**Lecturer:** Take ammonia synthesis, $\mathrm{N_2+3H_2\rightleftharpoons 2NH_3}$, on a family of metal surfaces such as Fe, Ru and Co. Nitrogen enters the surface by dissociative adsorption,

$$\mathrm{N_2(g)+2\,{*}\rightleftharpoons 2\,N{*}}, \tag{1}$$

where $*$ is an empty site. Let $\Delta E$ be the reaction energy of (1) per $\mathrm{N_2}$ molecule, so a more negative $\Delta E$ means stronger binding. I claim that the rate is largest on the surface whose nitrogen coverage equals the slope $\alpha$ of the barrier–energy relation. The gas then fixes which $\Delta E$ gives that coverage.

**Student:** That sounds too simple. What are you assuming?

**Lecturer:** Five premises.

1. The gases are ideal, and $p_i$ denotes a partial pressure divided by 1 bar.
2. All sites are equivalent, adsorbates are randomly distributed and do not interact, and sites are either empty or hold N. Hence $\theta_*+\theta_\mathrm{N}=1$.
3. Step (1) limits the rate. The remaining steps are fast enough to keep N* in equilibrium with gaseous $\mathrm{NH_3}$ and $\mathrm{H_2}$.
4. The forward rate constant is $k=A\,e^{-E_a/k_BT}$ with $E_a=\alpha\,\Delta E+\beta$ and $0<\alpha<1$. The family shares $A$, $\alpha$ and $\beta$. Both the forward barrier $E_a$ and the reverse barrier $E_a-\Delta E$ are non-negative.
5. Surfaces are compared at the same temperature and partial pressures, and the thermal free energy of N* is the same on each of them.

## The rate and its reverse

**Student:** Start with the rate. Step (1) can run backwards, and the backward rate surely depends on binding.

**Lecturer:** It does, so write both directions:

$$r=k\,p_{\mathrm{N_2}}\theta_*^2-k_-\theta_\mathrm{N}^2 .$$

Detailed balance requires $k/k_-=K_1$, the equilibrium constant of (1). With $u=\theta_\mathrm{N}/\theta_*$,

$$r=k\,p_{\mathrm{N_2}}\theta_*^2(1-z),\qquad z=\frac{u^2}{K_1p_{\mathrm{N_2}}}. \tag{2}$$

**Student:** Then $z$ contains $u$ and $K_1$, and both change from metal to metal. You can't treat it as a constant.

**Lecturer:** The changes cancel. Premise 3 says that

$$\mathrm{NH_3(g)+{*}\rightleftharpoons N{*}+\tfrac32H_2(g)} \tag{3}$$

is in equilibrium. Call its equilibrium constant $K_A$. Then

$$u=K_A\,\frac{p_{\mathrm{NH_3}}}{p_{\mathrm{H_2}}^{3/2}}. \tag{4}$$

Now subtract twice reaction (3) from reaction (1). The surface species drop out, leaving $\mathrm{N_2+3H_2\rightleftharpoons2NH_3}$. Its equilibrium constant is therefore $K_g=K_1/K_A^2$, a property of the gases. Insert (4) into the definition of $z$:

$$z=\frac{p_{\mathrm{NH_3}}^2}{K_g\,p_{\mathrm{N_2}}\,p_{\mathrm{H_2}}^3}. \tag{5}$$

At fixed temperature and partial pressures, $z$ is the same for every surface. Net synthesis requires $z<1$, and I take that as given.

## How binding enters

**Student:** Fine. Where does $\Delta E$ appear in the coverage?

**Lecturer:** Split reaction (3) into two parts. The first is $\mathrm{NH_3\to\frac12N_2+\frac32H_2}$, which involves no surface. The second is $\mathrm{\frac12N_2+{*}\to N{*}}$, whose energy is $\Delta E/2$, because (1) makes two adsorbed atoms. The standard free energy of (3) is thus

$$\Delta G_A^\circ=\frac{\Delta E}{2}+h-Ts. \tag{6}$$

Here $h-Ts$ collects the energy of the gas reaction, the thermal enthalpies and entropies of $\mathrm{NH_3}$ and $\mathrm{H_2}$, and the thermal free energy of N*. By premise 5 it is common to the family. The thermal part of $\mathrm{N_2}$ is absent because $\mathrm{N_2}$ does not take part in (3).

Since $K_A=e^{-\Delta G_A^\circ/k_BT}$, equation (4) becomes

$$u=\frac{p_{\mathrm{NH_3}}}{p_{\mathrm{H_2}}^{3/2}}\exp\!\left[-\frac{\Delta E/2+h-Ts}{k_BT}\right]. \tag{7}$$

So $u\propto e^{-\Delta E/2k_BT}$ across the family.

**Student:** And the barrier carries the full $\Delta E$, not half of it.

**Lecturer:** Yes, which is why a factor 2 appears in the exponent:

$$k=A\,e^{-\beta/k_BT}\,e^{-\alpha\Delta E/k_BT}\propto\left(e^{-\Delta E/2k_BT}\right)^{2\alpha}\propto u^{2\alpha}.$$

The site balance gives $\theta_*=1/(1+u)$. Put both into (2):

$$r=C\,\frac{u^{2\alpha}}{(1+u)^2}, \tag{8}$$

where $C$ contains $A$, $\beta$, $z$, the temperature and the pressures, but not $\Delta E$.

## The maximum

**Student:** Dissociation needs two empty sites. I'd expect the best surface to be mostly empty, or at least half empty.

**Lecturer:** Empty sites are one factor, and a low barrier is the other. Let $x=\ln u$. Then

$$\ln r=\ln C+2\alpha x-2\ln(1+e^x),$$

$$\frac{d\ln r}{dx}=2\left(\alpha-\frac{u}{1+u}\right)=2(\alpha-\theta_\mathrm{N}). \tag{9}$$

The derivative vanishes when

$$\boxed{\theta_\mathrm{N}=\alpha,\qquad u=\frac{\alpha}{1-\alpha}.} \tag{10}$$

**Student:** A vanishing derivative could also mean a minimum.

**Lecturer:** Differentiate again:

$$\frac{d^2\ln r}{dx^2}=-\frac{2u}{(1+u)^2}=-2\theta_\mathrm{N}(1-\theta_\mathrm{N})<0 .$$

The function $\ln r$ is strictly concave in $x$, so this stationary point is its single maximum. Since $x$ is linear in $\Delta E$, it is also the single maximum along the energy axis. Its height follows from (8):

$$r_{\max}=C\,\alpha^{2\alpha}(1-\alpha)^{2-2\alpha}. \tag{11}$$

Your half-empty surface is the case $\alpha=\tfrac12$. For a larger $\alpha$, stronger binding lowers the barrier more, and the optimum accepts more blocked sites.

**Student:** Does $\beta$ really play no part? A higher barrier must hurt.

**Lecturer:** It lowers $C$, and with it the rate on every surface by the same factor. The position of the maximum stays put as long as premise 4 holds there. The same is true of the factor $1-z$.

**Student:** Then, for Fe, Ru and Co, I pick the metal nearest to the optimum.

**Lecturer:** Distance alone doesn't decide it. Because $dx/d\Delta E=-1/(2k_BT)$, equation (9) becomes

$$\frac{d\ln r}{d\Delta E}=\frac{\theta_\mathrm{N}-\alpha}{k_BT}. \tag{12}$$

Far on the weak-binding side $\theta_\mathrm{N}\to0$ and the slope tends to $-\alpha/k_BT$. Far on the strong-binding side $\theta_\mathrm{N}\to1$ and it tends to $(1-\alpha)/k_BT$. These differ in magnitude unless $\alpha=\tfrac12$. To rank the three metals, insert the $\Delta E$ of each into (7) and compare the values of (8).

**Student:** Your site balance has no hydrogen on the surface. Suppose I add some.

**Lecturer:** Let the other adsorbates have a total coverage $b\,\theta_*$, with $b$ the same for all surfaces compared. Then $\theta_*=1/(1+b+u)$, and (9) becomes

$$\frac{d\ln r}{dx}=2\left(\alpha-\frac{u}{1+b+u}\right)=2(\alpha-\theta_\mathrm{N}).$$

The optimum coverage is still $\alpha$, but now $u=\alpha(1+b)/(1-\alpha)$. By (7), the optimum $\Delta E$ moves down by $2k_BT\ln(1+b)$: nitrogen must bind more strongly to hold its share of the sites. If $b$ varies with $\Delta E$, this argument no longer applies. I return to $b=0$.

## The optimum energy and its shifts

**Student:** A coverage isn't something I can look up for a metal. Give me the energy.

**Lecturer:** Set (7) equal to $\alpha/(1-\alpha)$ and take the logarithm:

$$-\frac{\Delta E_{\rm opt}/2+h-Ts}{k_BT}+\ln\frac{p_{\mathrm{NH_3}}}{p_{\mathrm{H_2}}^{3/2}}=\ln\frac{\alpha}{1-\alpha}.$$

Solve for the energy:

$$\boxed{\Delta E_{\rm opt}=c(T)+2k_BT\ln\!\left[\frac{(1-\alpha)\,p_{\mathrm{NH_3}}}{\alpha\,p_{\mathrm{H_2}}^{3/2}}\right],\qquad c(T)=2(Ts-h).} \tag{13}$$

**Student:** Here is a contradiction. You said the optimum doesn't care about $z$. But ammonia appears in (13), and ammonia also sets $z$.

**Lecturer:** The optimum coverage is independent of $z$; the energy that produces this coverage is not. Equation (5) gives $p_{\mathrm{NH_3}}/p_{\mathrm{H_2}}^{3/2}=\sqrt{K_g\,p_{\mathrm{N_2}}\,z}$, so (13) can also be written

$$\Delta E_{\rm opt}=c(T)+k_BT\ln\!\left[\frac{(1-\alpha)^2}{\alpha^2}\,K_g\,p_{\mathrm{N_2}}\,z\right]. \tag{14}$$

As $z$ rises at fixed temperature and nitrogen pressure, the optimum moves to weaker binding.

**Student:** With no ammonia at all, (14) sends the optimum to minus infinity.

**Lecturer:** Premise 4 stops it first. The forward barrier reaches zero at $\Delta E=-\beta/\alpha$, and below that energy the linear relation may not be used. Equation (13) therefore needs $\Delta E_{\rm opt}\ge-\beta/\alpha$, along with a non-negative reverse barrier.

**Student:** Now raise the total pressure. More gas means a more crowded surface, so I'd choose weaker binding.

**Lecturer:** Multiply all partial pressures by $\lambda$ at fixed temperature. In (7), ammonia raises $u$ by the factor $\lambda$, while hydrogen lowers it by $\lambda^{3/2}$. The net factor is $\lambda^{-1/2}$, so nitrogen coverage falls on a given surface. From (13),

$$\Delta E_{\rm opt}(\lambda p)-\Delta E_{\rm opt}(p)=-k_BT\ln\lambda. \tag{15}$$

Higher pressure at fixed composition calls for stronger binding.

**Student:** And temperature? There is a $T$ in front of the logarithm and another in $c(T)$.

**Lecturer:** Treat $h$ and $s$ as constant over the temperature interval and hold the partial pressures fixed. Differentiating (13), and then using (13) to eliminate the logarithm, gives

$$\frac{d\Delta E_{\rm opt}}{dT}=2s+2k_B\ln\!\left[\frac{(1-\alpha)p_{\mathrm{NH_3}}}{\alpha p_{\mathrm{H_2}}^{3/2}}\right]=\frac{\Delta E_{\rm opt}+2h}{T}. \tag{16}$$

The sign depends on whether $\Delta E_{\rm opt}$ lies below or above $-2h$.

## Numbers for a synthesis reactor

**Student:** Put in 700 K and 100 bar. How far does the target move between the reactor inlet and a point further down the bed?

**Lecturer:** Use a model family with these assumed parameters: $\alpha=$ 0.8, $\beta=$ 1.5 eV, $h=$ 0.4 eV, $s=$ 0.1 meV/K and $K_g=$ 10⁻⁴. The results belong to this model; no measured property of Fe, Ru or Co enters.

Let hydrogen and nitrogen be present in the ratio 3:1, and let $y$ be the mole fraction of ammonia. With total pressure $P$ in bar,

$$p_{\mathrm{NH_3}}=yP,\qquad p_{\mathrm{N_2}}=\tfrac14(1-y)P,\qquad p_{\mathrm{H_2}}=\tfrac34(1-y)P .$$

First, $c(T)=2(Ts-h)=$ −0.660 eV and $2k_BT=$ 0.121 eV. Equations (5) and (13) then give:

| Quantity | Mixture 1 | Mixture 2 |
|---|---|---|
| $y$ | 0.05 | 0.15 |
| $p_{\mathrm{NH_3}}$ | 5.00 | 15.0 |
| $p_{\mathrm{N_2}}$ | 23.75 | 21.25 |
| $p_{\mathrm{H_2}}$ | 71.25 | 63.75 |
| $z$ | 0.0291 | 0.409 |
| $\Delta E_{\rm opt}$ (eV) | −1.41 | −1.25 |
| $E_a$ at the optimum (eV) | 0.376 | 0.498 |
| $E_a-\Delta E$ at the optimum (eV) | 1.78 | 1.75 |

Both values of $z$ are below 1 and all four barriers are positive, so there is net synthesis and the barrier condition of premise 4 is met at both optima.

**Student:** So the target moves by 0.153 eV toward weaker binding. Does that matter if I keep one catalyst throughout?

**Lecturer:** Take the surface that is optimal for mixture 1 and expose it to mixture 2. By (7), its ratio $u$ grows from $\alpha/(1-\alpha)$ to 14.2, and its nitrogen coverage from 0.8 to 0.934. Dividing (8) by (11) gives the rate relative to the best surface for mixture 2:

$$\frac{r}{r_{\max}}=\frac{u^{2\alpha}/(1+u)^2}{\alpha^{2\alpha}(1-\alpha)^{2-2\alpha}}.$$

The result is 0.822. The factor $1-z$ cancels because both surfaces see the same gas.

How much rate does a surface lose when its nitrogen binding misses the optimum? The plot shows $r/r_{\max}$ against $\Delta E$ for the two mixtures at 700 K and 100 bar, with the model parameters above and each curve divided by its own maximum. The vertical line marks the surface that is best for mixture 1; for mixture 2 it lies on the strong-binding side of the maximum, where the rate falls more gently than on the weak-binding side.

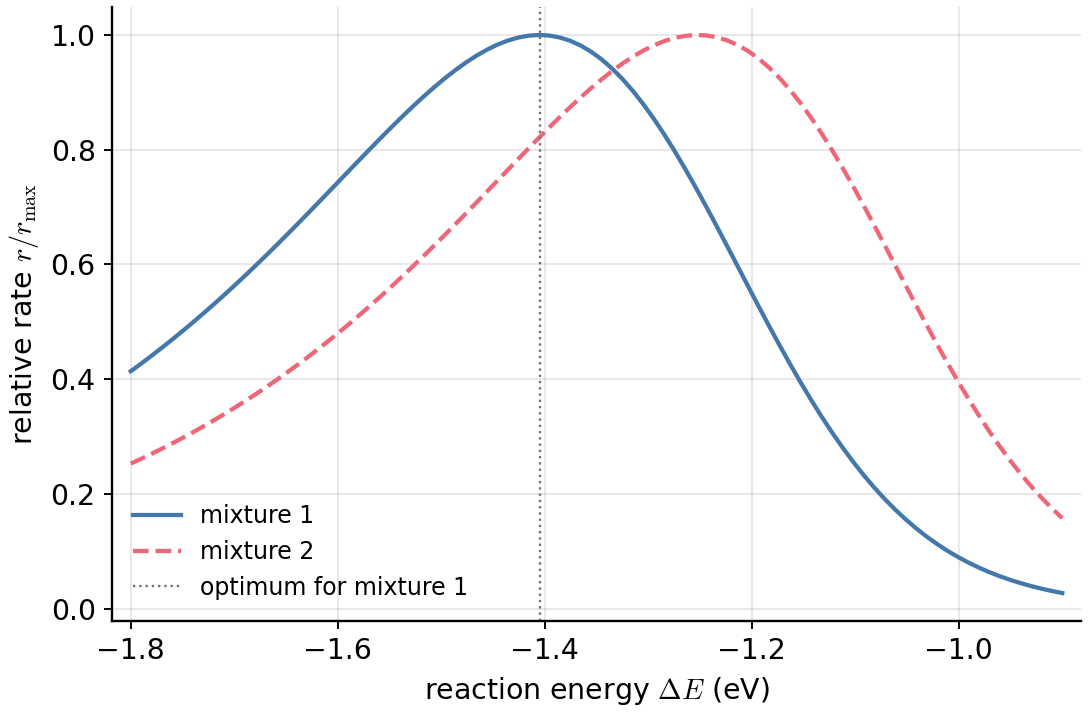

**Student:** And if I change the operating point instead of the composition?

**Lecturer:** For mixture 1, doubling the total pressure at 700 K shifts the optimum by $-k_BT\ln2=$ −0.0418 eV, according to (15). At the original partial pressures, (16) gives a temperature slope of −0.864 meV/K. In this model, both a higher pressure and a higher temperature move the target toward stronger nitrogen binding, while more ammonia at fixed total pressure moves it toward weaker binding.